# Additive concentration that reverses the (110)/(100) etch-rate order

## Problem

An alkaline solution etches the (100) and (110) faces of a silicon crystal at the rates $R_{100}^0$ and $R_{110}^0$. An additive is then dissolved in the solution. It adsorbs on both faces and blocks the sites that it occupies.

- **(a)** Derive the steady etch rate of each face as a function of the additive concentration $c$.
- **(b)** Find the concentration $c^*$ at which the two rates are equal.
- **(c)** Find the condition for a positive $c^*$, and show that the rate order reverses there.
- **(d)** Find the common rate and the coverages at $c^*$, and the sensitivity of $c^*$ to the parameters.
- **(e)** Express the condition for reversal through the free energies of adsorption.
- **(f)** Find how far the reversal can be carried, first for unrestricted $c$ and then when $c$ has a ceiling.
- **(g)** Evaluate the results for a model of Triton X-100 in tetramethylammonium hydroxide (TMAH) solution.

## Conventions and premises

The index $i$ stands for 100 or 110. An etch rate is the speed at which the mean surface recedes along its normal, counted positive. A superscript 0 marks the value without additive. The concentration $c$ is the mass of free, individually dissolved additive per unit volume of solution. The coverage $\theta_i$ is the fraction of the adsorption sites of face $i$ that are occupied. The rate order is called *reversed* when $R_{110}-R_{100}$ has the sign opposite to its sign at $c=0$.

**P1. Bath.** The temperature $T$, the alkali concentration and $c$ are constant in time and have the same values at both faces as in the bulk of the bath. The free additive is an ideal dilute solute.

**P2. Crystal.** The model crystal is a diamond lattice with cube edge $a$. Each face keeps its mean orientation and the properties of its sites as it recedes.

**P3. Langmuir adsorption.** Each face is divided into equivalent, independent adsorption sites, each of which holds at most one molecule. An empty site is filled with probability $k_{a,i}c$ per unit time, and an occupied site is vacated with probability $k_{d,i}$ per unit time. Both coefficients are positive and independent of $c$ and of the coverage.

**P4. Blocking.** No atom is removed from an occupied site. On the empty sites, atoms are removed at a mean frequency $\nu_i>0$, counted per atom of one lattice layer. This frequency is independent of $c$ and of the coverage.

**P5. Etching leaves the occupancy unchanged.** Removing atoms from an empty site leaves an empty site, and it dislodges no adsorbed molecule.

Parts (a) to (e) hold under P1 to P5. A sixth premise is added in part (f).

## (a) Etch rate of a partly blocked face

**Step 1. Site balance.** By P3, the empty fraction $1-\theta_i$ is filled at the rate $k_{a,i}c$ and the occupied fraction $\theta_i$ is vacated at the rate $k_{d,i}$. By P5, etching adds no term to this balance. Hence

$$\frac{d\theta_i}{dt}=k_{a,i}c\,(1-\theta_i)-k_{d,i}\theta_i . \tag{1}$$

**Step 2. Steady coverage.** By P1, $c$ is constant, so (1) is a linear equation with constant coefficients. Setting its right side to zero and defining the adsorption constant $K_i=k_{a,i}/k_{d,i}$ gives the steady coverage

$$\theta_i^{s}=\frac{K_ic}{1+K_ic},\qquad 1-\theta_i^{s}=\frac{1}{1+K_ic}. \tag{2}$$

The constant $K_i$ has the unit of an inverse concentration, and half of the sites are occupied at $c=1/K_i$. With $1/\tau_i=k_{a,i}c+k_{d,i}$, equation (1) reads $d\theta_i/dt=-(\theta_i-\theta_i^s)/\tau_i$. For a face that is bare at $t=0$ its solution is

$$\theta_i(t)=\theta_i^{s}\left(1-e^{-t/\tau_i}\right). \tag{3}$$

The coverage therefore approaches the value (2) with the time constant $\tau_i$.

**Step 3. From atom removal to recession.** Let $N$ be the number of atoms per unit volume and $d_i$ the spacing of the atomic layers parallel to face $i$. One layer holds $Nd_i$ atoms per unit area. By P4, the number of atoms removed per unit area and time is $Nd_i\nu_i(1-\theta_i)$. Each atom accounts for a volume $1/N$, so the etched depth $h_i$ grows as

$$\frac{dh_i}{dt}=R_i^0\,(1-\theta_i),\qquad R_i^0=d_i\nu_i . \tag{4}$$

The spacings follow from P2. In units of $a/4$, the atoms lie at the triples $(u,v,w)$ of even integers whose sum is divisible by 4, and at these triples shifted by $(1,1,1)$. The height of an atom along [100] is $ua/4$, and $u$ takes every integer value. Its height along [110] is $(u+v)a/(4\sqrt2)$, and $u+v$ takes every even value and no odd one. Thus

$$d_{100}=\frac a4,\qquad d_{110}=\frac{a}{2\sqrt2},\qquad \frac{R_{110}^0}{R_{100}^0}=\sqrt2\,\frac{\nu_{110}}{\nu_{100}} . \tag{5}$$

Without additive, (110) is the faster face when $\nu_{110}>\nu_{100}/\sqrt2$.

**Step 4. Steady rate.** Inserting (3) in (4) and integrating from $h_i(0)=0$ gives

$$h_i(t)=R_i^0(1-\theta_i^s)\,t+R_i^0\theta_i^s\tau_i\left(1-e^{-t/\tau_i}\right).$$

The second term is the extra depth etched while the adsorbed layer forms. It tends to a constant, so the slope of $h_i(t)$ tends to the coefficient of $t$ in the first term. With (2), this steady rate is

$$\boxed{R_i(c)=\frac{R_i^0}{1+K_ic}} \tag{6}$$

From here on, all rates and coverages are the steady ones, and the superscript $s$ is dropped.

## (b) The crossing concentration

**Step 5. Difference of the rates.** Write (6) for both faces and bring the difference to a common denominator:

$$R_{110}-R_{100}=\frac{R_{110}^0(1+K_{100}c)-R_{100}^0(1+K_{110}c)}{(1+K_{110}c)(1+K_{100}c)} .$$

Collecting the terms of the numerator by powers of $c$ gives

$$R_{110}-R_{100}=\frac{\left(R_{110}^0-R_{100}^0\right)-\left(R_{100}^0K_{110}-R_{110}^0K_{100}\right)c}{(1+K_{110}c)(1+K_{100}c)} . \tag{7}$$

**Step 6. Zero of the difference.** The denominator of (7) is positive for $c\ge0$, so the rates are equal where the numerator vanishes. The numerator is linear in $c$. Provided that $R_{100}^0K_{110}\ne R_{110}^0K_{100}$, it has the single zero

$$\boxed{c^*=\frac{R_{110}^0-R_{100}^0}{R_{100}^0K_{110}-R_{110}^0K_{100}}} \tag{8}$$

All rates on the right are the additive-free ones. The unit of rate cancels and leaves the unit of $1/K_i$, which is a concentration. Multiplying both additive-free rates by the same factor leaves $c^*$ unchanged.

**Step 7. Reduced form.** Define the additive-free rate ratio, the adsorption selectivity and a reduced concentration by

$$r=\frac{R_{110}^0}{R_{100}^0},\qquad \kappa=\frac{K_{110}}{K_{100}},\qquad x=K_{100}c .$$

Then $K_{110}c=\kappa x$. Dividing the numerator and the denominator of (8) by $R_{100}^0$ gives

$$c^*=\frac{r-1}{K_{110}-rK_{100}},\qquad x^*=K_{100}c^*=\frac{r-1}{\kappa-r}, \tag{9}$$

and (7) becomes

$$R_{110}-R_{100}=R_{100}^0\,\frac{(r-1)-(\kappa-r)x}{(1+x)(1+\kappa x)} . \tag{10}$$

## (c) Existence of the crossing and reversal of the order

**Step 8. Sign of the numerator.** Let (110) be the faster face without additive, so that $r>1$. The numerator of (10) then starts from the positive value $r-1$ at $x=0$.

If $\kappa\le r$, the term $-(\kappa-r)x$ is zero or positive. The numerator stays at or above $r-1$, and (110) remains the faster face at every concentration. The inequality $\kappa>r$ is therefore necessary for a crossing.

If $\kappa>r$, then $x^*$ in (9) is positive and the numerator equals $(\kappa-r)(x^*-x)$. It is positive below $x^*$ and negative above it. The inequality is therefore also sufficient, and the order changes on passing through the crossing.

**Result.** For $R_{110}^0>R_{100}^0$, a crossing at positive concentration exists if and only if

$$\boxed{\frac{K_{110}}{K_{100}}>\frac{R_{110}^0}{R_{100}^0}} \tag{11}$$

In that case $R_{110}>R_{100}$ for $c<c^*$, and $R_{110}<R_{100}$ for $c>c^*$. The numerator has no second zero, so the original order does not return at a higher concentration.

**Step 9. Course of the rate ratio.** From (6), the ratio of the steady rates and its derivative are

$$\rho(x)=\frac{R_{110}}{R_{100}}=r\,\frac{1+x}{1+\kappa x},\qquad \frac{d\rho}{dx}=\frac{r(1-\kappa)}{(1+\kappa x)^2}. \tag{12}$$

The derivative has the sign of $1-\kappa$ for all $x\ge 0$. The ratio thus moves monotonically from $\rho(0)=r$ toward the limit $r/\kappa$ as $x\to\infty$. For $r>1$ this gives five cases.

| Selectivity | Course of $\rho$ with rising $c$ | Reversal |
|---|---|---|
| $\kappa<1$ | rises from $r$ toward $r/\kappa$ | no |
| $\kappa=1$ | stays at $r$ | no |
| $1<\kappa<r$ | falls toward $r/\kappa>1$ | no |
| $\kappa=r$ | falls toward 1 without reaching it | no |
| $\kappa>r$ | falls through 1 toward $r/\kappa<1$ | yes, at $c^*$ |

The third row shows that stronger adsorption on (110) does not by itself reverse the order. The reason follows from (2): at high concentration the empty fraction of face $i$ approaches $1/(K_ic)$, so the empty fractions of (100) and (110) approach the ratio $\kappa$. This ratio has to outweigh the factor $r$ by which an empty area of (110) recedes faster than an empty area of (100).

**Step 10. The other starting orders.** If $r<1$, the numerator of $x^*$ in (9) is negative, and $x^*$ is positive if and only if $\kappa<r$. Both starting orders are covered by the single condition

$$(r-1)(\kappa-r)>0,$$

which says that $r$ lies strictly between 1 and $\kappa$. If $r=1$, there is no initial order to reverse. By (10), the rates are then equal at $c=0$ and differ at every positive concentration, unless $\kappa=1$, in which case they coincide throughout.

Parts (d) to (g) take $r>1$. Wherever a crossing is used, they also take $\kappa>r$.

## (d) State at the crossing and sensitivity

**Step 11. Common rate and coverages.** Substituting $x^*$ from (9) in the two Langmuir denominators gives

$$1+x^*=\frac{\kappa-1}{\kappa-r},\qquad 1+\kappa x^*=\frac{\kappa-r+\kappa r-\kappa}{\kappa-r}=\frac{r(\kappa-1)}{\kappa-r}.$$

The second is $r$ times the first, which cancels the factor $r$ between the additive-free rates. Equation (6) therefore gives the same rate for both faces:

$$R^*=R_{100}^0\,\frac{\kappa-r}{\kappa-1}=\frac{R_{100}^0K_{110}-R_{110}^0K_{100}}{K_{110}-K_{100}} . \tag{13}$$

Since $1<r<\kappa$, this rate lies between zero and $R_{100}^0$. The coverages follow from (2) as $x^*/(1+x^*)$ and $\kappa x^*/(1+\kappa x^*)$:

$$\theta_{100}^*=\frac{r-1}{\kappa-1},\qquad \theta_{110}^*=\frac{\kappa\,(r-1)}{r\,(\kappa-1)} . \tag{14}$$

By (4), $\theta_{100}^*$ is also the fraction of the (100) rate that is lost in reaching the crossing.

**Step 12. Limits and a lower bound.** Equation (9) can be written as

$$c^*=\frac{r-1}{K_{110}}\cdot\frac{1}{1-r/\kappa}>\frac{r-1}{K_{110}} . \tag{15}$$

The inequality holds because $0<r/\kappa<1$. The bound is approached as $K_{100}\to0$ at fixed $K_{110}$. In this limit the (100) face stays bare and $R^*\to R_{100}^0$. The coverage of (110) tends to $1-1/r$, which is the blocked fraction that slows this face by the factor $r$.

In the opposite limit, $\kappa\to r$ from above at fixed $K_{110}$, the concentration $c^*$ diverges. Both coverages in (14) tend to 1, and $R^*$ tends to zero. The crossing thus disappears by moving to infinite concentration, where both faces have stopped etching.

**Step 13. Steepness of the crossing.** Logarithmic differentiation of (6) gives

$$\frac{d\ln R_i}{d\ln c}=-\frac{K_ic}{1+K_ic}=-\theta_i .$$

Subtracting the relation for (100) from that for (110) gives $d\ln\rho/d\ln c=-(\theta_{110}-\theta_{100})$. Let $S$ be the magnitude of this slope at $c^*$. With (14),

$$S=\theta_{110}^*-\theta_{100}^*=\frac{(r-1)(\kappa-r)}{r(\kappa-1)} . \tag{16}$$

As a positive difference of two coverages, $S$ lies between 0 and 1. To first order, a relative increase $\varepsilon$ of the concentration above $c^*$ lowers the rate ratio from 1 to $1-S\varepsilon$.

**Step 14. Sensitivity to the parameters.** From (9), $\ln c^*=\ln(r-1)-\ln(K_{110}-rK_{100})$ in any fixed unit of concentration. Differentiate with respect to each of $r$, $K_{110}$ and $K_{100}$ with the other two held fixed:

$$\frac{\partial\ln c^*}{\partial\ln r}=\frac{r}{r-1}+\frac{r}{\kappa-r}=\frac1S, \tag{17}$$

$$\frac{\partial\ln c^*}{\partial\ln K_{110}}=-\frac{\kappa}{\kappa-r},\qquad \frac{\partial\ln c^*}{\partial\ln K_{100}}=\frac{r}{\kappa-r}. \tag{18}$$

A larger initial lead of (110) or stronger adsorption on (100) raises $c^*$, and stronger adsorption on (110) lowers it. The two coefficients in (18) add up to $-1$, so multiplying both adsorption constants by one factor divides $c^*$ by that factor. All three coefficients diverge as $\kappa\to r$.

## (e) The condition in terms of adsorption free energies

**Step 15. Chemical potential of the adsorbed additive.** Let $m$ molecules occupy $M$ sites of face $i$, so that $\theta_i=m/M$. Let $g_i$ be the free energy added by placing one molecule on a given site. By P3, the sites are equivalent and independent, so all $M!/[m!\,(M-m)!]$ arrangements have the same weight. With Boltzmann's entropy formula and Stirling's formula for large $m$ and $M-m$, the free energy of the layer is

$$G_i=mg_i+Mk_BT\left[\theta_i\ln\theta_i+(1-\theta_i)\ln(1-\theta_i)\right],$$

where $k_B$ is the Boltzmann constant. Differentiating with respect to $m$ at fixed $M$ gives

$$\mu_i=g_i+k_BT\ln\frac{\theta_i}{1-\theta_i}.$$

**Step 16. Equilibrium with the bath.** By P1, the dissolved additive has the chemical potential $\mu=\mu^\circ+k_BT\ln(c/c^\circ)$, where $c^\circ$ is a standard concentration common to both faces. In the steady state of (1), adsorption and desorption balance each other, and by P5 no other process changes the occupancy. The layer is therefore in adsorption equilibrium with the bath, and $\mu_i=\mu$.

Define the standard free energy of adsorption per molecule as $\Delta g_i=g_i-\mu^\circ$, so that a more negative value means stronger binding. The equality of the chemical potentials becomes

$$\frac{\theta_i}{1-\theta_i}=\frac{c}{c^\circ}\,e^{-\Delta g_i/k_BT}.$$

By (2), the left side equals $K_ic$. Hence

$$K_i=\frac{e^{-\Delta g_i/k_BT}}{c^\circ},\qquad \kappa=e^{\delta/k_BT},\qquad \delta=\Delta g_{100}-\Delta g_{110}. \tag{19}$$

The difference $\delta$ is positive when the additive binds more strongly to (110). It does not depend on the choice of $c^\circ$.

**Step 17. Threshold.** The logarithm is an increasing function, so (11) is equivalent to

$$\boxed{\delta>k_BT\ln r} \tag{20}$$

Whether a crossing exists is thus decided by the difference of the two binding free energies, together with $r$ and $T$. Strengthening the binding on both faces by the same amount leaves $\kappa$ unchanged. It raises both $K_i$ by one factor and lowers $c^*$ by that factor, without changing (13) or (14).

## (f) Extent of the reversal

**Step 18. Concentration for a prescribed ratio.** Setting $\rho=q$ in (12) gives $r(1+x)=q(1+\kappa x)$. Solving for $x$ and dividing by $K_{100}$ gives

$$c_q=\frac{r-q}{qK_{110}-rK_{100}},\qquad \frac r\kappa<q\le r . \tag{21}$$

The stated range of $q$ is the set of values that $\rho$ takes according to Step 9. For $q=1$, equation (21) returns (9). No finite concentration brings the ratio down to $r/\kappa$.

**Step 19. Largest lead of (100).** The lead $\Delta R=R_{100}-R_{110}$ is zero at $c^*$ and positive above it. It tends to zero again as $c\to\infty$, because both rates do. Its derivative is

$$\frac{d\,\Delta R}{dx}=R_{100}^0\left[\frac{r\kappa}{(1+\kappa x)^2}-\frac{1}{(1+x)^2}\right].$$

With $s=\sqrt{r\kappa}$, the derivative has the sign of $s-(1+\kappa x)/(1+x)$. The quotient $(1+\kappa x)/(1+x)$ rises monotonically from 1 toward $\kappa$, and $1<s<\kappa$ because $1<r<\kappa$. The derivative therefore changes sign once, from positive to negative, where $1+\kappa x=s(1+x)$. The maximum lies at

$$c_{\max}=\frac{1}{K_{100}}\,\frac{s-1}{\kappa-s}. \tag{22}$$

At this point $1+x=(\kappa-1)/(\kappa-s)$ and $\Delta R=R_{100}^0(1-r/s)/(1+x)$. Using $\kappa-s=\sqrt\kappa\,(\sqrt\kappa-\sqrt r)$ and $1-r/s=(\sqrt\kappa-\sqrt r)/\sqrt\kappa$ gives

$$\Delta R_{\max}=R_{100}^0\,\frac{\left(\sqrt\kappa-\sqrt r\right)^2}{\kappa-1}. \tag{23}$$

Beyond $c_{\max}$, further additive still lowers the ratio $\rho$, but it also lowers the difference of the rates.

**Step 20. A ceiling on the free concentration.** Let $c_t$ be the total mass of additive per unit volume of the bath, and add the following premise.

**P6. Aggregation.** Up to a limit $c_{\lim}$, all of the additive is free. Any excess forms aggregates that neither adsorb nor affect the etching. The bath is taken in the limit of large volume per etched area, so adsorption does not deplete it.

Under P6, $c=\min(c_t,c_{\lim})$. By Step 8, a reversal requires $c>c^*$, so some dose reverses the order if and only if a crossing exists and $c^*<c_{\lim}$. By (9), the two requirements together read $(\kappa-r)K_{100}c_{\lim}>r-1$, that is,

$$\boxed{\kappa>r+\frac{r-1}{K_{100}\,c_{\lim}}} \tag{24}$$

This condition is stricter than (11) and reduces to it as $c_{\lim}\to\infty$. When it holds, the crossing occurs at the dose $c_t=c^*$. For $c_t\ge c_{\lim}$ both rates are constant, and the lowest attainable ratio is (12) evaluated at $x=K_{100}c_{\lim}$.

## (g) Numerical illustration

**Setting and parameters.** The bath is 25 wt% TMAH at 80 °C, that is, $T$ = 353.15 K. Triton X-100 is represented by a model additive that obeys P1 to P6. The five parameters below are assumed round values. The results belong to this model and are not data for the real additive or for silicon.

| Parameter | Assumed value |
|---|---|
| $R_{110}^0$ | 16 nm/s |
| $R_{100}^0$ | 10 nm/s |
| $K_{110}$ | 0.1 m³/g |
| $K_{100}$ | 0.004 m³/g |
| $c_{\lim}$ | 100 g/m³ |

Concentrations are given in g/m³, which is the same as mg/L.

**Existence.** The additive-free ratio is $r$ = 1.60, which by (5) corresponds to $\nu_{110}/\nu_{100}$ = 1.13. The selectivity is $\kappa$ = 25. Since $\kappa>r>1$, condition (11) holds and a crossing exists.

In terms of free energies, $k_BT$ = 30.4 meV, and (19) gives $\delta$ = 98.0 meV. This exceeds the threshold $k_BT\ln r$ = 14.3 meV of (20). With the ceiling, (24) requires $\kappa$ to exceed 3.10, which is also satisfied.

**Crossing concentration.** In (9), the numerator is $r-1$ = 0.600 and the denominator is $K_{110}-rK_{100}$ = 0.0936 m³/g. Their quotient is

$c^*$ = **6.41 g/m³**.

This lies above the lower bound (15), which is 6 g/m³, and below the ceiling.

**State at the crossing.** Equation (14) gives $\theta_{110}^*$ = 0.391 and $\theta_{100}^*$ = 0.0250. By (13), both faces etch at $R^*$ = 9.75 nm/s. The table gives the rates computed separately for each face from (6). Its third row confirms the equality at $c^*$, and its last row is the ceiling.

| $c$ (g/m³) | $R_{110}$ (nm/s) | $R_{100}$ (nm/s) | $\rho$ | Faster face |
|---|---|---|---|---|
| 0 | 16.0 | 10.0 | 1.60 | (110) |
| 2 | 13.3 | 9.92 | 1.34 | (110) |
| 6.41 | 9.75 | 9.75 | 1 | neither |
| 20 | 5.33 | 9.26 | 0.576 | (100) |
| 100 | 1.45 | 7.14 | 0.204 | (100) |

**Sensitivity.** The steepness (16) is $S$ = 0.366. By (17) and (18), the logarithmic sensitivities of $c^*$ are 2.74 for $r$, −1.07 for $K_{110}$ and 0.0684 for $K_{100}$. For equal small relative changes, $c^*$ responds most to the additive-free rate ratio and least to $K_{100}$.

**Extent of the reversal.** By (21), the (110) rate falls to half of the (100) rate at 25.2 g/m³. By (22) and (23), the lead of (100) is largest at $c_{\max}$ = 71.3 g/m³, where it is 5.81 nm/s. Both concentrations lie below the ceiling. The ceiling stops the ratio at 0.204, above the limit $r/\kappa$ = 0.0640 for unrestricted $c$.

The (110) rate starts higher but falls through the (100) rate at $c^*$ = 6.41 g/m³, where (100) has lost only 2.5% of its additive-free rate, and the gap then widens up to $c_{\max}$. The curves are the steady rates (6) for $K_{110}$ = 0.1 m³/g and $K_{100}$ = 0.004 m³/g, drawn on a logarithmic concentration axis that ends at the ceiling $c_{\lim}$ = 100 g/m³.

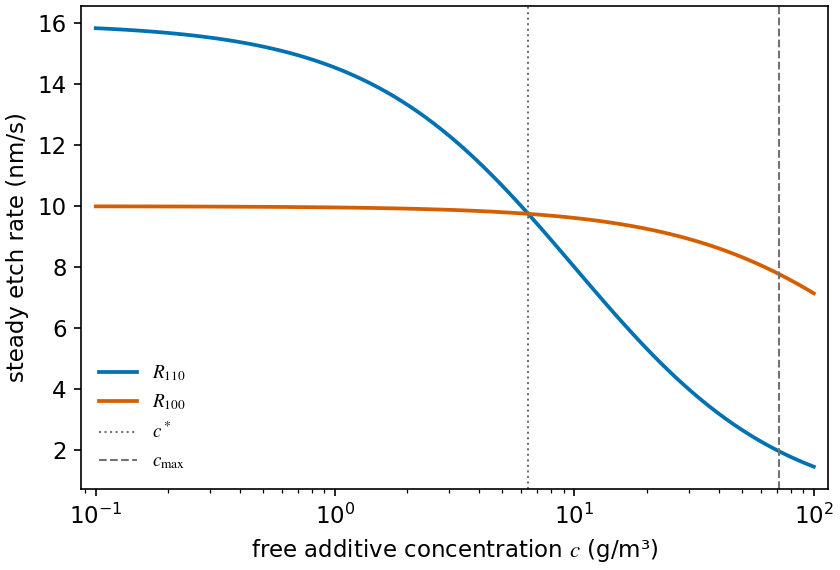

**Answer.** In the model, (110) etches faster than (100) below an additive concentration of 6.41 g/m³, and (100) etches faster than (110) at every higher dose.